## Question

CH$_3$ radicals, dilute in the process gas, stick reactively to diamond at 1100 K. How does their net flux $J$ to the wall respond if I change one thing at a time?

- **A.** Sticking probability $s$ from an assumed 0.1 to 0.2, wall density $n_s$ held.
- **B.** The same change of $s$, with the density $n_b$ at the outer edge of the diffusion layer held instead.
- **C.** Gas and wall temperature from 1100 K to 1210 K, $n_s$ and $s$ held.
- **D.** Layer thickness $\delta$ from an assumed 5 mm to 10 mm, $n_b$ and $s$ held.

## The flux law

I count the velocity component $u$ and the flux $J$ positive towards the wall. $n_s$ is the continuum density at the wall. With $\sigma^2=k_BT/m$, I take the diffusive distribution

$$f(u)=\frac{n_s}{\sqrt{2\pi}\,\sigma}\,e^{-u^2/2\sigma^2}\left(1+\frac{J u}{n_s\sigma^2}\right).$$

Its density is $n_s$ and its net flux is $J$. The half range $u>0$ gives the incident flux

$$\int_0^\infty u f\,du=\frac{n_s\bar v}{4}+\frac J2,\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}}.$$

The wall consumes a fraction $s$ of it and returns the rest, so $J=s(n_s\bar v/4+J/2)$, and

$$J=w\,n_s,\qquad w=\frac{s}{1-s/2}\,\frac{\bar v}{4}.$$

At $s=1$ this is twice the uncorrected $s\,n_s\bar v/4$.

For B and D I add a steady, plane, isothermal layer with constant diffusivity $D$, no bulk flow and no gas-phase reactions. Then $J=D(n_b-n_s)/\delta$, and eliminating $n_s$ gives

$$J=\frac{n_b}{\delta/D+1/w},\qquad \varphi\equiv\frac{n_s}{n_b}=\frac{1/w}{\delta/D+1/w}.$$

So $\varphi$ is the surface's share of the total resistance.

My starting point is a model: assumed $s=$ 0.1, $n_b=$ 10¹³ cm$^{-3}$, $D=$ 200 cm$^2$/s and $\delta=$ 5 mm. With $m=$ 15.03 amu I get $\bar v=$ 1240 m/s, $w=$ 32.8 m/s, $\varphi=$ 0.109 and $J=$ 3.56 × 10¹⁵ cm$^{-2}$ s$^{-1}$.

## Reasoning first

**A: up, by more than a factor 2.** The numerator $s$ doubles while the denominator $1-s/2$ shrinks.

**B: up, but weakly.** The change lowers the surface resistance alone. Removing that resistance entirely would raise $J$ by $1/(1-\varphi)=$ 1.12, so the factor lies between 1 and this value.

**C: up, by less than half the relative temperature rise.** $J\propto\sqrt T$, and the square root is concave. The factor stays below 1.050.

**D: down, by less than half.** The layer resistance doubles, but the surface resistance stays.

## Then the calculation

Let $q=w'/w$ be the ratio of new to old $w$ when $s$ doubles.

| Change | Factor on $J$ | Value |
|---|---|---|
| A | $q=2(1-s/2)/(1-s)$ | 2.11 |
| B | $1/(1-\varphi+\varphi/q)$ | 1.06 |
| C | $\sqrt{T'/T}$ | 1.049 |
| D | $1/(2-\varphi)$ | 0.529 |

All four agree with the predictions. In A the uncorrected law would give exactly 2; the excess comes from the $J/2$ in the incident flux. A and B differ because in B the wall density responds: $n_s/n_b$ falls from 0.109 to 0.0547, which offsets part of the gain in $w$.

The plot below shows $J$ relative to its starting value against $s$, at 1100 K, with either $n_s$ or $n_b$ held at its starting value; for the latter, $\delta=$ 5 mm and $D=$ 200 cm$^2$/s. Between the two marked values of $s$, the curve for fixed $n_s$ climbs steeply, while the one for fixed $n_b$ is already nearly flat, just below the limit 1.12 set by diffusion alone.

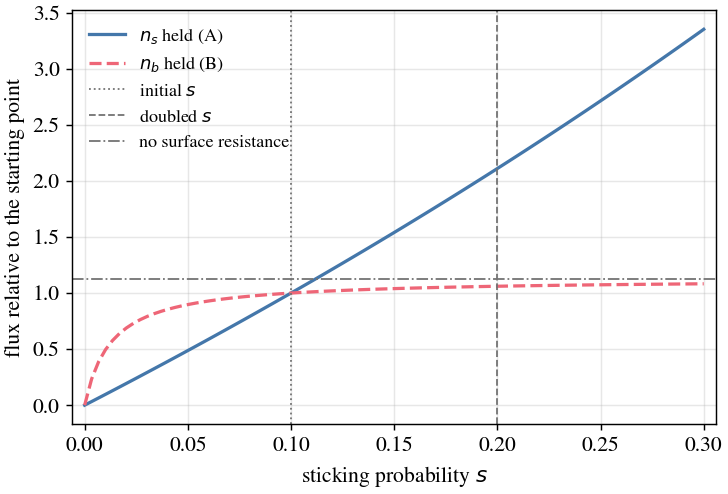

